# Fowler–Nordheim injection from 6H-SiC into SiO₂: a worked problem

## Problem

A positive gate voltage draws the electrons of an n-type SiC surface against the gate oxide. The field tilts the conduction band edge of the SiO₂, and electrons tunnel through the resulting triangular barrier into the oxide conduction band.

Consider two model capacitors of the same geometry. The first, called the **6H model**, represents a 6H-SiC/SiO₂ interface and is given the larger conduction band offset. The second, called the **reference**, differs from it in having a smaller offset. The offsets, the Fermi energy and the effective mass are assumed parameters, so all numerical results below belong to these models and are not material data.

### Data

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Conduction band offset, 6H model | $\Delta_c$ | 3.0 eV | assumed |
| Conduction band offset, reference | $\Delta_{c,r}$ | 2.7 eV | assumed |
| Fermi energy above the SiC band edge | $\varepsilon_F$ | 0.2 eV | assumed |
| Effective mass in units of the electron mass | $m_{ox}/m_e$ | 0.4 | assumed |
| Oxide thickness | $t_{ox}$ | 50 nm | given |
| Gate area | $S$ | 1 mm² | given |
| Voltage across the oxide | $V_{ox}$ | 25 V | given |
| Largest permitted current density | $J_{\lim}$ | 10⁻⁹ A/cm² | given |

### Conventions

The elementary charge is $q>0$. The symbol $E$ denotes the magnitude of the oxide field and $J$ the magnitude of the current density. The coordinate $x$ runs from the interface at $x=0$ towards the gate at $x=t_{ox}$. Electron energies $\varepsilon$ are counted from the SiC conduction band edge at the interface. The barrier

$$\phi=\Delta_c-\varepsilon_F$$

is an **energy**, measured from the Fermi level of the SiC up to the oxide conduction band edge at $x=0$. A subscript $r$ marks quantities of the reference capacitor.

### Premises

1. The SiC surface is a three-dimensional electron gas at zero temperature, with one isotropic parabolic band and spin degeneracy 2. Its Fermi energy does not depend on the field.
2. The same mass $m_{ox}$ describes the electrons in the emitter and in the oxide. Inside the barrier the parabolic dispersion is continued to imaginary wave vectors.
3. The oxide contains no charge and no traps, so that $E=V_{ox}/t_{ox}$ is uniform. The image potential is omitted.
4. Tunnelling conserves the energy and the wave vector parallel to the interface. The transmission probability is the WKB exponential for an opaque barrier, with prefactor 1.
5. The gate collects every electron that crosses the barrier, and no electrons flow back.

### Tasks

1. Find the transmission probability of the triangular barrier.
2. Derive the law $J=AE^2\exp(-B/E)$, with expressions and units for $A$ and $B$.
3. Evaluate the current of both capacitors at the given oxide voltage and compare it with the limit.
4. Find the field at which each capacitor reaches $J_{\lim}$, and compare the ratio of these fields with the scaling $E\propto\phi^{3/2}$.
5. Bound the error made by the simplifications in task 2, and find its effect on the allowed field.
6. A third capacitor of the same geometry gives the made-up readings 0.4 nA at $V_{ox}$ = 30 V and 70 nA at $V_{ox}$ = 35 V. Extract its barrier.

## Solution

### 1. Transmission through the triangular barrier

By premise 3 the conduction band edge of the oxide falls linearly with distance:

$$U(x)=\Delta_c-qEx,\qquad 0<x<t_{ox}.$$

An incident electron has the energy $\varepsilon=\varepsilon_x+\hbar^2k_\parallel^2/(2m_{ox})$, where $\varepsilon_x=\hbar^2k_x^2/(2m_{ox})$ belongs to the motion normal to the interface. Since $k_\parallel$ is conserved and the mass is the same on both sides, the parallel kinetic energy does not change at the interface. The tunnelling problem is therefore one-dimensional, with the barrier height

$$H=\Delta_c-\varepsilon_x .$$

In the forbidden region the wave function decays at the local rate

$$\kappa(x)=\frac{\sqrt{2m_{ox}\,(H-qEx)}}{\hbar},$$

which vanishes at the turning point $x_t=H/(qE)$. The barrier is triangular if this point lies inside the oxide, that is, if $H<qV_{ox}$. The largest height, $H=\Delta_c$, belongs to electrons with $\varepsilon_x=0$. All electrons thus meet a triangular barrier when

$$qV_{ox}>\Delta_c . \tag{1}$$

The WKB transmission is $T=e^{-G}$ with $G=2\int_0^{x_t}\kappa\,dx$. Substitute $\eta=H-qEx$, so that $dx=-d\eta/(qE)$ and $\eta$ runs from $H$ down to zero:

$$G(H)=\frac{2\sqrt{2m_{ox}}}{q\hbar E}\int_0^H\sqrt{\eta}\;d\eta=\frac{4\sqrt{2m_{ox}}\,H^{3/2}}{3q\hbar E}. \tag{2}$$

The power 3/2 has two sources. The width of the barrier is proportional to $H$, and the mean decay rate within it is proportional to $H^{1/2}$.

The lowest barrier is seen by an electron at the Fermi level that moves along the normal. For it $H=\phi$, and we write its exponent as

$$u\equiv G(\phi)=\frac{B}{E},\qquad B=\frac{4\sqrt{2m_{ox}}\,\phi^{3/2}}{3q\hbar}. \tag{3}$$

The opaque barrier of premise 4 means $u\gg1$.

### 2. From the transmission to the current density

Each occupied state with $k_x>0$ carries charge towards the barrier with the velocity $v_x=\hbar k_x/m_{ox}$ and is transmitted with the probability $T$. Counting both spin directions,

$$J=2q\int_{k_x>0,\ \varepsilon<\varepsilon_F}\frac{d^3k}{(2\pi)^3}\;v_x\,T .$$

The transmission depends on $\varepsilon_x$ and not on $k_\parallel$, so the parallel integration gives the area of the occupied disc in the $k_\parallel$ plane. At fixed $\varepsilon_x$ this area is $2\pi m_{ox}(\varepsilon_F-\varepsilon_x)/\hbar^2$. For the normal direction, $v_x\,dk_x=d\varepsilon_x/\hbar$.

Introduce the depth below the Fermi level, $w=\varepsilon_F-\varepsilon_x$, for which $H=\phi+w$. The current density becomes

$$J_{\mathrm{int}}=\frac{q\,m_{ox}}{2\pi^2\hbar^3}\int_0^{\varepsilon_F}w\,e^{-G(\phi+w)}\,dw . \tag{4}$$

The subscript distinguishes this integral from the closed form that follows. The factor $w$ is the supply of electrons, which grows with depth, and the exponential is the transmission, which falls with depth.

Two simplifications lead to the closed form. The first is to expand the exponent to first order in $w$:

$$G(\phi+w)\approx u+\frac{w}{\delta},\qquad \delta=\frac{1}{G'(\phi)}=\frac{q\hbar E}{2\sqrt{2m_{ox}\phi}}=\frac{2\phi}{3u}. \tag{5}$$

The energy $\delta$ is the depth over which the transmission drops by a factor $e$. The integrand is now proportional to $w\,e^{-w/\delta}$ and has its maximum at $w=\delta$. For $u\gg1$ this depth is small compared with $\phi$, as the expansion requires.

The second simplification is to move the upper limit to infinity, on the premise $\varepsilon_F\gg\delta$. With $\int_0^\infty w\,e^{-w/\delta}dw=\delta^2$ we obtain

$$J=\frac{q\,m_{ox}}{2\pi^2\hbar^3}\,\delta^2e^{-u},\qquad \delta^2=\frac{q^2\hbar^2E^2}{8\,m_{ox}\phi}.$$

The mass cancels from the prefactor, and the result is the **Fowler–Nordheim law**

$$\boxed{J=AE^2\exp\!\left(-\frac{B}{E}\right),\qquad A=\frac{q^3}{16\pi^2\hbar\,\phi},\qquad B=\frac{4\sqrt{2m_{ox}}\,\phi^{3/2}}{3q\hbar}.} \tag{6}$$

The factor $E^2$ comes from $\delta^2$. One power of $\delta$ is the range of normal energies that contribute, and the other is the range of parallel energies occupied at that depth.

**Units.** The combination $\sqrt{2m_{ox}\phi}$ is a momentum, so that

$$[B]=\frac{(\mathrm{kg\,m\,s^{-1}})\,\mathrm{J}}{\mathrm{C\,J\,s}}=\frac{\mathrm{N}}{\mathrm{C}}=\frac{\mathrm{V}}{\mathrm{m}},\qquad [A]=\frac{\mathrm{C^3}}{\mathrm{J^2\,s}}=\frac{\mathrm{A}}{\mathrm{V^2}}.$$

Hence $B/E$ is a pure number. The unit of $A$ contains no length, so a field in V/cm gives a current density in A/cm².

### 3. Currents at the given voltage

The oxide field is

$E$ = (25 V)/(50 nm) = 5.00 × 10⁶ V/cm = 5 MV/cm.

Since $qV_{ox}$ = 25 eV exceeds both offsets, condition (1) holds for both capacitors.

For the 6H model the barrier is

$\phi$ = 3.0 eV − 0.2 eV = 2.80 eV = 4.486 × 10⁻¹⁹ J.

With $m_{ox}$ = 3.644 × 10⁻³¹ kg, the momentum is $\sqrt{2m_{ox}\phi}$ = 5.718 × 10⁻²⁵ kg m/s. Inserting $q$ = 1.602 × 10⁻¹⁹ C and $\hbar$ = 1.055 × 10⁻³⁴ J s into (6) gives

$B$ = 4 × (5.718 × 10⁻²⁵ kg m/s) × (4.486 × 10⁻¹⁹ J) / $(3q\hbar)$ = 2.024 × 10¹⁰ V/m = 202.4 MV/cm,

$A$ = (1.602 × 10⁻¹⁹ C)³ / [$16\pi^2\hbar$ × (4.486 × 10⁻¹⁹ J)] = 5.51 × 10⁻⁷ A/V².

The exponent is $u$ = (202.4 MV/cm)/(5 MV/cm) = 40.48, and therefore

$J$ = (5.51 × 10⁻⁷ A/V²) × (5.00 × 10⁶ V/cm)² × 2.62 × 10⁻¹⁸ = 3.61 × 10⁻¹¹ A/cm².

The same steps for the reference give the last column of the table.

| Quantity | 6H model | Reference |
|---|---|---|
| Barrier $\phi$ (eV) | 2.80 | 2.50 |
| $B$ (MV/cm) | 202.4 | 170.8 |
| $A$ (A/V²) | 5.51 × 10⁻⁷ | 6.17 × 10⁻⁷ |
| Tunnelling distance $\phi/(qE)$ (nm) | 5.60 | 5 |
| Exponent $u$ | 40.48 | 34.15 |
| Decay energy $\delta$ (meV) | 46.1 | 48.8 |
| Current density $J$ (A/cm²) | 3.61 × 10⁻¹¹ | 2.26 × 10⁻⁸ |
| Gate current $JS$ (A) | 3.61 × 10⁻¹³ | 2.26 × 10⁻¹⁰ |

At this voltage the 6H model stays below the limit of 10⁻⁹ A/cm², and the reference exceeds it. The ratio of the two currents follows from (6):

$$\frac{J_r}{J}=\frac{\phi}{\phi_r}\,\exp\!\left(\frac{B-B_r}{E}\right).$$

The prefactor contributes 1.12 and the exponential 560, which makes a ratio of 628. The benefit of the extra 0.30 eV of offset thus comes mainly through the exponent.

### 4. The allowed oxide field

**Equal exponent.** Two barriers with the same mass have the same transmission at the Fermi level when $B/E=B_r/E_r$. By (3) this means

$$\frac{E}{E_r}=\frac{B}{B_r}=\left(\frac{\phi}{\phi_r}\right)^{3/2}. \tag{7}$$

For our barriers the ratio is 1.185. It does not depend on the value of the common mass.

**Equal current density.** The limit is set on $J$, which also contains the prefactor $AE^2$. Put $E=B/u$ in (6):

$$J=J_0\,\frac{e^{-u}}{u^2},\qquad J_0=AB^2=\frac{2\,q\,m_{ox}\,\phi^2}{9\pi^2\hbar^3}. \tag{8}$$

The function $e^{-u}/u^2$ falls monotonically from infinity to zero for $u>0$, so the equation $J=J_{\lim}$ has a single positive root $u_{\lim}$. Taking the square root of $u^2e^u=J_0/J_{\lim}$ and dividing by 2 gives

$$\frac{u}{2}\,e^{u/2}=\frac12\sqrt{\frac{J_0}{J_{\lim}}}.$$

The principal branch of the Lambert function, defined by $W(a)\,e^{W(a)}=a$, solves this equation:

$$u_{\lim}=2\,W\!\left(\frac12\sqrt{\frac{J_0}{J_{\lim}}}\right),\qquad E_{\lim}=\frac{B}{u_{\lim}}. \tag{9}$$

| Quantity | 6H model | Reference |
|---|---|---|
| $J_0$ (A/cm²) | 2.26 × 10¹⁰ | 1.80 × 10¹⁰ |
| $u_{\lim}$ | 37.32 | 37.11 |
| $E_{\lim}$ (MV/cm) | 5.423 | 4.602 |
| Allowed oxide voltage $E_{\lim}t_{ox}$ (V) | 27.1 | 23.0 |

Both allowed voltages satisfy condition (1). The larger offset permits an additional 4.1 V across the oxide. The ratio of the allowed fields is

$$\frac{E_{\lim}}{E_{\lim,r}}=\left(\frac{\phi}{\phi_r}\right)^{3/2}\frac{u_{\lim,r}}{u_{\lim}},$$

which equals 1.178, less than one percent below the equal-exponent value 1.185.

Equation (8) explains the sign of the difference. At equal exponent the current density is proportional to $\phi^2$, so the 6H model would carry 1.25 times the current of the reference. To return to the same current it needs a larger exponent, and hence a field below that of (7).

Compared with the reference ($\phi_r$ = 2.50 eV), the 6H model ($\phi$ = 2.80 eV) carries less current at every field in the figure, which shows the law (6) for both with the same mass $m_{ox}$ = 0.4 $m_e$. The curves cross the limit $J_{\lim}$ at 4.60 MV/cm and 5.42 MV/cm, respectively. Because they are so steep, the factor of 628 between the currents at 5 MV/cm corresponds to a gain of only 17.8 % in the allowed field.

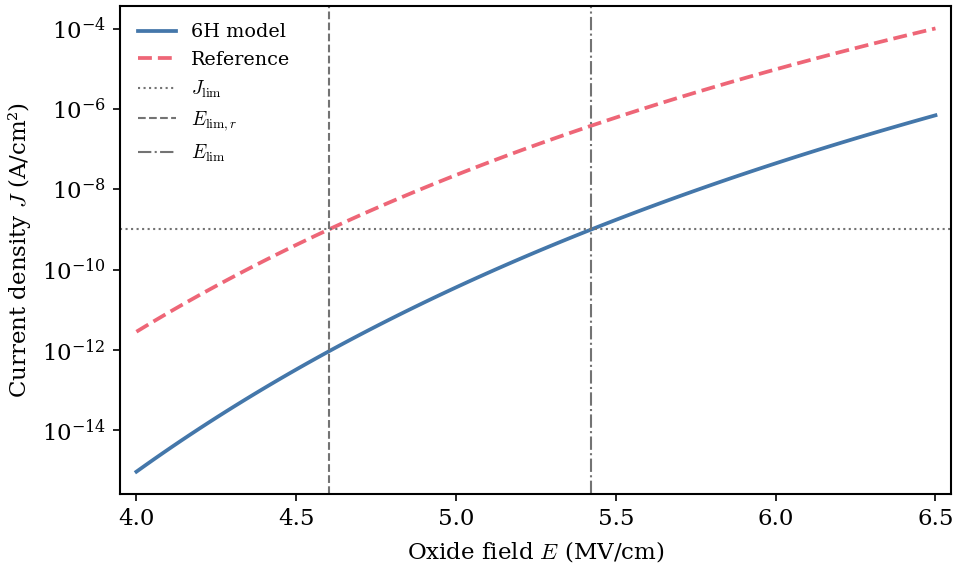

**Local scaling exponent.** Take the logarithm of (6) and vary $\phi$ and $E$, using $A\propto\phi^{-1}$ and $B\propto\phi^{3/2}$:

$$d\ln J=(u+2)\,d\ln E-\left(1+\frac{3u}{2}\right)d\ln\phi .$$

Setting $d\ln J=0$ yields

$$\frac{d\ln E_{\lim}}{d\ln\phi}=\frac{1+3u_{\lim}/2}{u_{\lim}+2}=\frac32-\frac{2}{u_{\lim}+2}. \tag{10}$$

For the 6H model this exponent is 1.45. The power 3/2 holds as it stands at equal exponent, and at equal current density it is the limit for large $u_{\lim}$.

### 5. Error of the two simplifications

The closed form (6) differs from the integral (4) through the linearised exponent and the extended upper limit. To compare them, set $y=w/\delta$ and $z=\varepsilon_F/\delta$. Equations (2) and (5) give $G(\phi+w)=u\,[1+2y/(3u)]^{3/2}$, so that

$$R\equiv\frac{J_{\mathrm{int}}}{J}=\int_0^z y\,e^{-g(y)}\,dy,\qquad g(y)=u\left[\left(1+\frac{2y}{3u}\right)^{3/2}-1\right]. \tag{11}$$

The function $g$ has $g(0)=0$ and $g'(0)=1$. Its second derivative is $[1+2y/(3u)]^{-1/2}/(3u)$, which lies between zero and $1/(3u)$ for $y\ge0$. Taylor's theorem then gives

$$y\le g(y)\le y+\frac{y^2}{6u}.$$

The left inequality bounds $R$ from above by

$$R_0=\int_0^z y\,e^{-y}\,dy=1-(1+z)\,e^{-z}.$$

The right inequality, together with $e^{-a}\ge1-a$, gives $e^{-g}\ge e^{-y}\,[1-y^2/(6u)]$. Because $\int_0^z y^3e^{-y}dy$ is smaller than $\int_0^\infty y^3e^{-y}dy=6$, it follows that

$$R_0-\frac1u\le R\le R_0<1 . \tag{12}$$

The finite depth of the Fermi sea thus removes the fraction $(1+z)e^{-z}$ of the current (6), and the curvature of the exponent removes at most a further $1/u$. At the field of task 3, numerical integration of (11) gives the values in the last row below.

| Quantity | 6H model | Reference |
|---|---|---|
| $z=\varepsilon_F/\delta$ | 4.34 | 4.10 |
| Lower bound $R_0-1/u$ | 0.906 | 0.886 |
| Upper bound $R_0$ | 0.930 | 0.915 |
| $R$ | 0.915 | 0.899 |

The integral lies 8.5 % below the closed form for the 6H model and 10 % below it for the reference. The verdict of task 3 is unchanged: the 6H model meets the limit and the reference does not.

Since $R<1$ and $J_{\mathrm{int}}$ increases with the field, the field (9) is lower than the one at which the integral reaches $J_{\lim}$. Solving $J_{\mathrm{int}}=J_{\lim}$ numerically gives 5.439 MV/cm for the 6H model and 4.612 MV/cm for the reference. These fields exceed those of task 4 by 0.29 % and 0.22 %.

The shifts are much smaller than the current errors because the law is steep. At fixed barrier $d\ln J/d\ln E=u+2$, which is 39.3 at the allowed field of the 6H model. To first order, a relative error in the current is divided by this number when it is converted into an error in the field.

### 6. The barrier from two readings

Dividing (6) by $E^2$ and taking the logarithm shows that $\ln(J/E^2)$, in any fixed units, is a linear function of $1/E$ with slope $-B$. For two currents $I_1$ and $I_2$ at the fields $E_1$ and $E_2$, the area and the prefactor $A$ cancel:

$$B=\frac{\ln\!\left[(I_2/I_1)\,(E_1/E_2)^2\right]}{1/E_1-1/E_2}. \tag{13}$$

The readings belong to $E_1$ = 6 MV/cm and $E_2$ = 7 MV/cm. The numerator is 4.856 and the denominator is 0.02381 cm/MV, so $B$ = 204.0 MV/cm. Solving (3) for the barrier gives

$$\phi=\left[\frac{(3q\hbar B)^2}{32\,m_{ox}}\right]^{1/3}. \tag{14}$$

With the assumed mass, $\phi$ = 4.51 × 10⁻¹⁹ J = 2.81 eV, within one percent of the barrier of the 6H model. Adding the assumed Fermi energy gives an offset of 3.01 eV, for which both readings satisfy condition (1).

The slope determines the product $m_{ox}\phi^3$, so the extracted barrier varies as $m_{ox}^{-1/3}$ with the mass that is put in. The reference barrier of 2.50 eV would produce the same slope with a mass of 0.571 $m_e$. Assigning the third capacitor to the larger offset therefore rests on the assumed mass as well as on the readings.

## Result

Under premises 1 to 5, and for $qV_{ox}>\Delta_c$, $u\gg1$ and $\varepsilon_F\gg\delta$, the gate current density follows the Fowler–Nordheim law (6), and its deviation from the integral (4) is bounded by (12). At 5 MV/cm the 6H model carries 3.61 × 10⁻¹¹ A/cm², a factor 628 less than the reference. It reaches the limit of 10⁻⁹ A/cm² at 5.42 MV/cm, against 4.60 MV/cm for the reference. The larger offset raises the allowed field by 17.8 % at equal current density, and by 18.5 % at equal exponent, where the field scales as $\phi^{3/2}$.